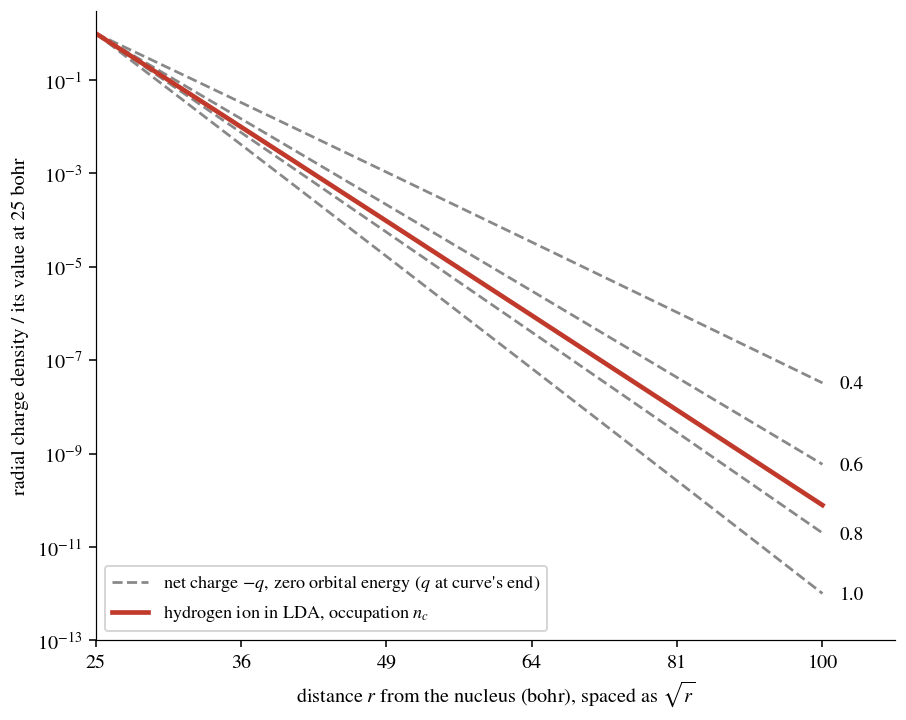

The red line contains a number that is not printed on it: how many electrons a hydrogen ion keeps in the local density approximation (LDA). Its slope is enough to find that number.

**The force outside.** Put $n$ electrons into one $s$ orbital around a proton. Far out, the LDA exchange-correlation potential dies away with the density, so an electron feels the whole cloud, its own share included. In atomic units the potential is $q/r$, with $q=n-1$. For $n>1$ it is repulsive.

**The energy.** The orbital energy is the change in total energy per added electron. While it is negative, the ion gains by taking more charge. Filling therefore stops paying at the occupation $n_c$ where the orbital energy reaches zero. The red line shows the outer solution for this case.

**The decay.** With $u=r\varphi$, where $\varphi$ is the orbital, the Schrödinger equation at zero energy reads

$$u''=\frac{2q}{r}\,u .$$

The local decay rate is $\sqrt{2q/r}$, which weakens outwards as the repulsive barrier gets lower. Summed over distance, it gives an exponent $\sqrt{8qr}$. Including the slowly varying prefactor, the radial density is

$$u^2\propto\sqrt r\;e^{-2\sqrt{8qr}} .$$

This is why the lines are almost straight on an axis spaced as $\sqrt r$. An orbital of negative energy would finally decay as $e^{-2\kappa r}$, with a constant $\kappa$, and would bend downwards here. At zero energy it is the repulsion that keeps the orbital localized: without it, $u$ would not decay at all.

**From slope to charge.** Between 25 and 100 bohr, $\sqrt r$ grows from 5 to 10, and the prefactor contributes a factor of 2. If the density falls by $D$ powers of ten, then

$$2.303\,D=10\sqrt{8q}-0.693,\qquad q=\frac{(2.303\,D+0.693)^2}{800}.$$

Read $D$ at the right-hand end of the red line. The result is $q\approx0.7$, and an error of a tenth of a decade in the reading shifts it by only about 0.014. The dashed lines, drawn for known charges, provide a check: at the right edge, red lies somewhat more than halfway down from the 0.6 line to the 0.8 line.

**What the number means.** The occupation is $n_c=1+q\approx1.7$. Of the two electrons in H⁻, this compact LDA ion holds all but about 0.3 of an electron; the total energy falls if that remainder moves far away. The real ion binds both electrons. The fraction comes from the functional, which lets an electron repel itself, and the slope of the tail records how much charge the ion can hold against that repulsion.